# Hydroxyl-E′ centres in a disordered oxide: a worked problem

## The problem

**Lecturer:** An amorphous gate oxide is held at 400 °C, in equilibrium with a reservoir that fixes the chemical potential $\mu_{\mathrm H}$ per hydrogen atom. The oxide is a model system with $N$ strained Si–O bonds per unit volume, which we call sites. Each site has two states. Either the bond is intact, or it has taken up one hydrogen atom and opened into a hydroxyl-E′ centre, by which we mean a neutral, threefold-coordinated silicon atom with an unpaired electron, facing an OH group:

$$\mathrm{{\equiv}Si{-}O{-}Si{\equiv}}+\mathrm H\;\rightleftharpoons\;\mathrm{{\equiv}Si^{\bullet}}\;\;\mathrm{HO{-}Si{\equiv}}.$$

We call a site in the second state occupied. Its formation energy is

$$E=F_{\mathrm{def}}-F_{\mathrm{int}}-\mu_{\mathrm H},\tag{1}$$

where $F_{\mathrm{def}}$ and $F_{\mathrm{int}}$ are the free energies of the defective and the intact site at the given temperature. Spin and vibrational entropy are thus contained in $E$.

**Student:** A single value of $E$ cannot describe bonds that are strained by different amounts.

**Lecturer:** Each site has its own value. We assume that these values are independent draws from a Gaussian of mean $E_m$ and standard deviation, or width, $s$:

$$g(E)=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac{(E-E_m)^2}{2s^2}\right].\tag{2}$$

We also assume that the sites are independent: the $E$ of a site stays the same when other sites fill or empty. Here are the data. The first three entries are assumed parameters, so every numerical result belongs to the model.

| Quantity | Symbol | Value |
|---|---|---|
| Site density (assumed) | $N$ | 10²² cm⁻³ |
| Mean formation energy at the initial $\mu_{\mathrm H}$ (assumed) | $E_m$ | 1.2 eV |
| Width (assumed) | $s$ | 0.2 eV |
| Temperature | $T$ | 673.15 K |
| Rise of $\mu_{\mathrm H}$ in part (d) | $\Delta\mu$ | 0.65 eV |
| Side of the square gate in part (e) | $L$ | 100 nm |
| Oxide thickness in part (e) | $t$ | 5 nm |

**(a)** Derive the equilibrium defect density in the dilute approximation, and compare it with that of a uniform oxide in which every site has the energy $E_m$.

**(b)** Find the distribution of formation energies among the occupied sites.

**(c)** Find the error of the dilute approximation and the condition under which it is small.

**(d)** Repeat the calculation after $\mu_{\mathrm H}$ has been raised by $\Delta\mu$ at the same temperature.

**(e)** At the initial $\mu_{\mathrm H}$, find the probability that the oxide under one gate contains at least one defect.

## The occupation of one site

**Student:** A formation energy gives a Boltzmann factor. I would write $Ne^{-E_m/kT}$, with $k$ the Boltzmann constant, and call that the density.

**Lecturer:** That expression makes two replacements. It takes a Boltzmann factor for a probability, and it takes the mean energy for the energy of every site. To examine them separately, start with one site. In the grand canonical ensemble its intact state has the weight $e^{-F_{\mathrm{int}}/kT}$, and its defective state, with one more hydrogen atom, has the weight $e^{-(F_{\mathrm{def}}-\mu_{\mathrm H})/kT}$. By (1) the ratio of the weights is $e^{-E/kT}$, so the probability of occupation is

$$f(E)=\frac{e^{-E/kT}}{1+e^{-E/kT}}=\frac{1}{1+e^{E/kT}}.\tag{3}$$

A site with $E=0$ is occupied with probability 1/2, and a site many $kT$ below zero is saturated, with $f$ close to 1. The zero of $E$ therefore has a physical meaning, and the reservoir sets its position.

**Student:** You have left out the entropy of distributing the defects over the sites.

**Lecturer:** It is included. For independent sites the grand partition function, relative to that of the intact network, is the product $\prod_i(1+e^{-E_i/kT})$ over the sites $i$. Multiplying out this product lists every arrangement of defects once, and summing over the states of all other sites leaves (3) for the site of interest. The mean defect density is then

$$n=N\int_{-\infty}^{\infty}g(E)\,f(E)\,dE.\tag{4}$$

Integrals written without limits will run over the same range. The dilute approximation replaces $f(E)$ by $e^{-E/kT}$ in (4), and we call the result $n_d$.

## (a) The dilute density

**Student:** The Gaussian is symmetric. For every site below the mean there is one equally far above it, so the disorder should cancel.

**Lecturer:** The energies cancel in pairs, but we are averaging their exponentials. Take two sites at $E_m-s$ and $E_m+s$. Their mean Boltzmann factor is

$$\tfrac12\left[e^{-(E_m-s)/kT}+e^{-(E_m+s)/kT}\right]=e^{-E_m/kT}\cosh\frac{s}{kT}.$$

With our data,

$kT$ = (8.617 × 10⁻⁵ eV/K)(673.15 K) = 0.05801 eV,

$s/kT$ = (0.2 eV)/(0.05801 eV) = 3.448.

The pair therefore holds on average 15.7 times as many defects as two sites at the mean. The lower site gains more than the upper site can lose.

To include all energies, complete the square in the exponent of $g(E)e^{-E/kT}$:

$$-\frac{(E-E_m)^2}{2s^2}-\frac{E}{kT}=-\frac{(E-E_*)^2}{2s^2}-\frac{E_m}{kT}+\frac{s^2}{2(kT)^2},\tag{5}$$

where

$$E_*=E_m-\frac{s^2}{kT}.\tag{6}$$

You can check (5) by inserting $E-E_*=(E-E_m)+s^2/kT$ on the right. The cross term of the square contributes $-(E-E_m)/kT$, and the constant term contributes $-s^2/2(kT)^2$, which cancels the last term of (5).

Let $g_*(E)$ be the normalised Gaussian of mean $E_*$ and width $s$. Then (5) says

$$g(E)\,e^{-E/kT}=g_*(E)\,\exp\left[-\frac{E_m}{kT}+\frac{s^2}{2(kT)^2}\right].\tag{7}$$

Since $g_*$ integrates to 1,

$$\boxed{\,n_d=N\exp\left[-\frac{E_m}{kT}+\frac{s^2}{2(kT)^2}\right]\,}\tag{8}$$

Your expression, $n_0=Ne^{-E_m/kT}$, is the dilute density of the uniform oxide. Disorder multiplies it by the enhancement factor

$$\eta=\frac{n_d}{n_0}=\exp\left[\frac{s^2}{2(kT)^2}\right].\tag{9}$$

**Student:** Both terms in the exponent are ratios of energies, so the density has the unit of $N$. I get

$E_m/kT$ = (1.2 eV)/(0.05801 eV) = 20.69,

$s^2/2(kT)^2$ = 5.944, and hence $\eta$ = 381,

$n_0$ = (10²² cm⁻³) exp(−20.69) = 1.04 × 10¹³ cm⁻³,

$n_d$ = 381 × (1.04 × 10¹³ cm⁻³) = 3.95 × 10¹⁵ cm⁻³.

But each defect needs a hydrogen atom, and disorder cannot make hydrogen.

**Lecturer:** The reservoir supplies it, because we compare the two oxides at equal $\mu_{\mathrm H}$. By (1), raising $\mu_{\mathrm H}$ lowers every formation energy by the same amount. The uniform oxide would reach the density (8) if its hydrogen potential were higher by $s^2/2kT$ = 0.345 eV, which expresses the enhancement as an energy.

## (b) Which sites are occupied

**Student:** Most sites lie near $E_m$, so I would still look for most defects there.

**Lecturer:** The number of defects in an energy interval is the number of sites in it times their occupation. Among occupied sites, the probability density of $E$ is therefore $g f$ divided by its integral. In the dilute approximation, (7) shows that this normalised density is $g_*$. The occupied sites form a Gaussian of the same width $s$, centred on $E_*$, with

$s^2/kT$ = (0.2 eV)²/(0.05801 eV) = 0.690 eV,

$E_*$ = 1.2 eV − 0.690 eV = 0.510 eV.

No site has changed its energy. The shift comes from the preferential filling of the sites that were low to begin with.

**Student:** Then the density ought to be $Ne^{-E_*/kT}$. That has $s^2/(kT)^2$ in the exponent, and (8) has half of it. One of the two must be wrong.

**Lecturer:** $Ne^{-E_*/kT}$ would be the density if all $N$ sites had the energy $E_*$. On going from $E_m$ down to $E_*$, the Boltzmann factor grows by $e^{s^2/(kT)^2}=\eta^2$, but the sites become rarer:

$$\frac{g(E_*)}{g(E_m)}=\exp\left[-\frac{s^2}{2(kT)^2}\right]=\frac1\eta.$$

The product of the two factors is $\eta$. The factor 1/2 in (8) thus accounts for the scarcity of the favourable sites, and (6) and (8) agree.

**Student:** Your centre lies $s/kT$ = 3.45 widths below the mean. The result then rests on the tail of a distribution that we assumed.

**Lecturer:** It does, and we can say how strongly. Write the cumulative standard normal distribution as

$$\Phi(y)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{y}e^{-x^2/2}\,dx.$$

The fraction of all sites below $E_*$ is $\Phi(-s/kT)$ = 2.83 × 10⁻⁴. Because $g_*$ is symmetric about $E_*$, these sites carry half of $n_d$, and removing them would halve the dilute density. The premise behind (8) is therefore that the Gaussian form (2) holds across the range covered by $g_*$, several widths to either side of $E_*$, as well as near $E_m$.

## (c) The error and the condition of validity

**Student:** Formula (8) grows without bound as $s$ increases. At $s=\sqrt{2E_mkT}$ = 0.373 eV it gives $n_d=N$, and beyond that it gives more defects than sites.

**Lecturer:** That comes from the dilute replacement. For $E<0$ the Boltzmann factor exceeds 1, so (8) credits such a site with more than one defect. To find the error, use the identity

$$f(E)=e^{-E/kT}\,[1-f(E)],$$

which follows from (3). Insert it in (4) and apply (7):

$$n=n_d\,(1-\delta),\qquad\delta=\int g_*(E)\,f(E)\,dE.\tag{10}$$

No approximation enters this step. Since $0<f<1$, we have $0<\delta<1$, so (8) is an upper bound on the density, and $\delta$ is the fraction of $n_d$ that has to be removed.

**Student:** Here $n_d/N$ = 3.95 × 10⁻⁷. With so few sites occupied, the error should be of that order too.

**Lecturer:** The fraction $n/N$ is the average of $f$ over $g$, whereas $\delta$ is its average over $g_*$. The second average gives its weight to the low sites, where $f$ is larger. We can bracket it with the function $w(E)$ that equals 1 for $E<0$ and $e^{-E/kT}$ for $E\ge0$. On both sides of zero, (3) can be written as $f=w/(1+e^{-|E|/kT})$, so $w/2\le f\le w$ and

$$\frac B2\le\delta\le B,\qquad B=\int g_*(E)\,w(E)\,dE.$$

The negative energies contribute $\Phi(-E_*/s)$ to $B$. For the positive energies, apply (7) once more with $E_*$ in place of $E_m$. This gives a Gaussian centred on $E_*-s^2/kT$, whose weight above zero is $\Phi(E_*/s-s/kT)$. Hence

$$B=\Phi\left(-\frac{E_*}{s}\right)+\exp\left[-\frac{E_*}{kT}+\frac{s^2}{2(kT)^2}\right]\Phi\left(\frac{E_*}{s}-\frac{s}{kT}\right).\tag{11}$$

Our data give $E_*/s$ = 2.55 and $E_*/kT$ = 8.80. The two terms of (11) are 0.00535 and 0.0107, so $\delta$ lies between 0.80 % and 1.6 %. Numerical integration of (10) gives $\delta$ = 1.22 %, and therefore

$n$ = (3.95 × 10¹⁵ cm⁻³)(1 − 0.0122) = 3.91 × 10¹⁵ cm⁻³.

**Student:** Then the rule is that $E_*$ must stay several widths above zero, so that little of $g_*$ reaches the saturated sites.

**Lecturer:** That is one of two conditions. Since $f$ decreases with energy, it is at least 1/2 for all $E\le0$, and at least $f(E_*)$ on the lower half of $g_*$. Keeping one or the other of these regions in (10) gives

$$\delta\ge\tfrac12\,\Phi\left(-\frac{E_*}{s}\right),\qquad\delta\ge\tfrac12\,f(E_*).$$

A small $\delta$ requires a large $E_*/s$ by the first inequality, and a large $E_*/kT$ by the second. To see that your rule does not suffice, keep $E_*=5s$ and let $s$ go to zero at fixed temperature. Then $g_*$ contracts onto $E=0$, and $\delta$ tends to 1/2.

**Student:** Those are necessary conditions. There could still be a third.

**Lecturer:** Take $E_*>0$ and split the integral in (10) at $E_*/2$. Below that point use $f\le1$, and above it use $f\le e^{-E_*/2kT}$. Then

$$\delta\le\Phi\left(-\frac{E_*}{2s}\right)+e^{-E_*/2kT},$$

and both terms vanish as the two ratios grow. The dilute formula thus holds when

$$E_m-\frac{s^2}{kT}\gg s\qquad\text{and}\qquad E_m-\frac{s^2}{kT}\gg kT,\tag{12}$$

with (11) fixing the error to within a factor of 2. For $s>kT$, as in our oxide, the first condition implies the second.

**Student:** Saturation should also move the centre that we found in (b).

**Lecturer:** It moves it upward. Denote an average over the occupied sites, with the weight $gf$, by $\langle\cdots\rangle_{\mathrm{occ}}$. From (2), $(E-E_m)g=-s^2\,dg/dE$, and from (3), $df/dE=-f(1-f)/kT$. Integration by parts, with vanishing boundary terms, gives

$$\int(E-E_m)\,g f\,dE=s^2\int g\,\frac{df}{dE}\,dE=-\frac{s^2}{kT}\int g f(1-f)\,dE.$$

Dividing by $\int gf\,dE$ and using (6), we obtain

$$\langle E\rangle_{\mathrm{occ}}=E_*+\frac{s^2}{kT}\,\langle f\rangle_{\mathrm{occ}},\qquad\langle f\rangle_{\mathrm{occ}}=\frac{\int gf^2\,dE}{\int gf\,dE}.\tag{13}$$

Numerical integration gives $\langle f\rangle_{\mathrm{occ}}$ = 0.00804. The mean energy of the occupied sites is then 0.516 eV, which is 5.5 meV above $E_*$.

## (d) Raising the hydrogen potential

**Student:** Every formation energy falls by $\Delta\mu$, so (8) is multiplied by $e^{\Delta\mu/kT}$. The new mean is

$E_m'$ = 1.2 eV − 0.65 eV = 0.550 eV,

which is still 9.48 times $kT$. That gives $n_d'$ = 2.91 × 10²⁰ cm⁻³, or 2.91 % of the sites. The oxide looks dilute to me.

**Lecturer:** Condition (12) concerns the shifted centre, which has fallen by the same amount:

$E_*'$ = 0.510 eV − 0.65 eV = −0.140 eV.

It is now negative, so more than half of $g_*$ lies below zero. Integrating (10) with this centre gives $\delta'$ = 0.733, and

$n'$ = (2.91 × 10²⁰ cm⁻³)(1 − 0.733) = 7.77 × 10¹⁹ cm⁻³.

The occupied fraction is 0.777 %, less than one site in a hundred, and yet (8) overestimates the density by a factor of 3.74. Equation (13) now has $\langle f\rangle_{\mathrm{occ}}'$ = 0.317 and puts the mean energy of the occupied sites at 0.079 eV. That is above zero, while the dilute formula (6) puts it below.

Disorder still raises the density. The uniform oxide now has $Nf(E_m')$ = 7.62 × 10¹⁷ cm⁻³, so the enhancement is 102, smaller than the dilute value $\eta$ = 381.

**Student:** That failure rests on a numerical integral. I want a case that I can check by hand.

**Lecturer:** Raise the hydrogen potential by 0.510 eV instead, so that the shifted centre lands on zero. Then $g_*$ is even in $E$. Equation (3) gives $f(E)+f(-E)=1$, so (10) yields $\delta=1/2$ for any width. The mean formation energy is now $s^2/kT$, and (8) becomes $n_d=N/\eta$. The occupied fraction is therefore $1/(2\eta)$ = 0.00131, and the dilute formula is too large by a factor of 2. By increasing $s/kT$ with the centre held at zero, you can make that fraction as small as you like while the factor of 2 remains. A small $n/N$ is thus no test of the dilute approximation.

The full density $n'$ bends away from the straight line of the dilute formula near $E_*'=0$, while it is still far below $N$. The plot shows both against $\Delta\mu$ on a logarithmic scale, for $s$ = 0.2 eV, an initial $E_m$ = 1.2 eV and a temperature of 400 °C, together with the density of the uniform oxide. The enhancement by disorder starts close to $\eta$ and shrinks as the low sites saturate, until at $\Delta\mu=E_m$ both oxides are half occupied.

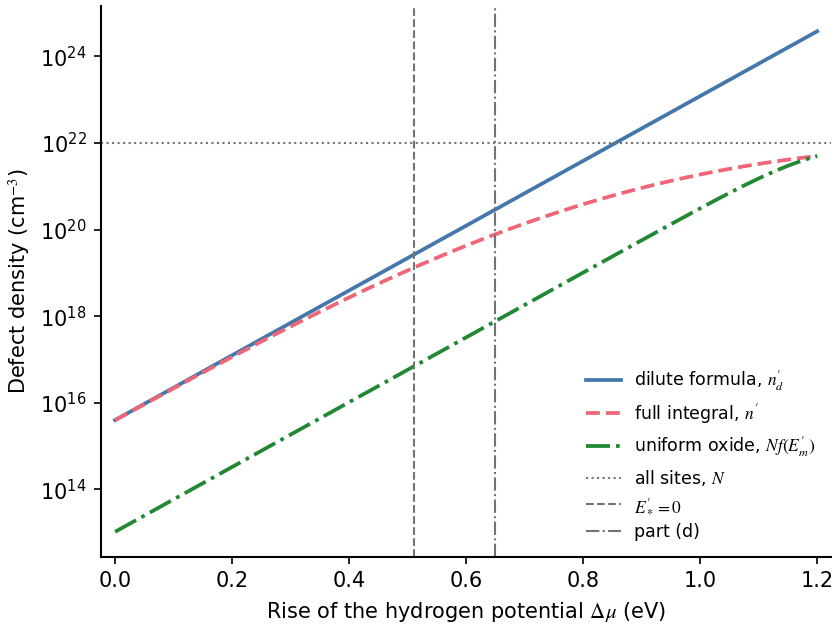

## (e) The oxide under one gate

**Student:** Equation (4) averages over the whole Gaussian. A small gate has a finite number of sites and need not sample the tail in proportion, so I doubt that $n$ says anything about one transistor.

**Lecturer:** It gives the probabilities for a transistor drawn at random. Return to the initial $\mu_{\mathrm H}$, and take the number of sites under each gate to be

$M=NL^2t$ = (10²² cm⁻³)(5.00 × 10⁻¹⁷ cm³) = 5.00 × 10⁵.

On average $M\,\Phi(-s/kT)$ = 141 of them lie below $E_*$. For each site there are two random steps: its energy is drawn from $g$, and it is then occupied with probability $f(E)$. The overall probability of occupation is the integral in (4), namely $p=n/N$ = 3.91 × 10⁻⁷. Both steps are independent from site to site, so the number of defects, taken over gates and thermal states, is binomial with mean $Mp$. The probability of at least one defect is

$$P=1-(1-p)^M.\tag{14}$$

The mean is 0.195 defects per gate, and $P$ = 17.7 %. For the uniform oxide we put $p=f(E_m)$ in (14) and find $P$ = 0.0518 %. At the same mean formation energy and the same hydrogen potential, disorder makes a gate with a defect 342 times as likely.

**Student:** That ratio is below $\eta$, and the gap is larger than the correction $\delta$ explains.

**Lecturer:** The mean number of defects is enhanced by $n/[Nf(E_m)]$ = 377, which differs from $\eta$ by the saturation correction. The probability $P$ counts a gate once, whether it holds one defect or several. Expanding (14) gives $P=Mp-\tfrac12M(M-1)p^2+\dots$, so $P$ falls further below $Mp$, in proportion, as $Mp$ grows. The ratio $P/Mp$ is 0.9084 in the disordered oxide and 0.9997 in the uniform one, and the quotient of these two numbers reduces the factor 377 in the mean count to the factor 342 in the probability.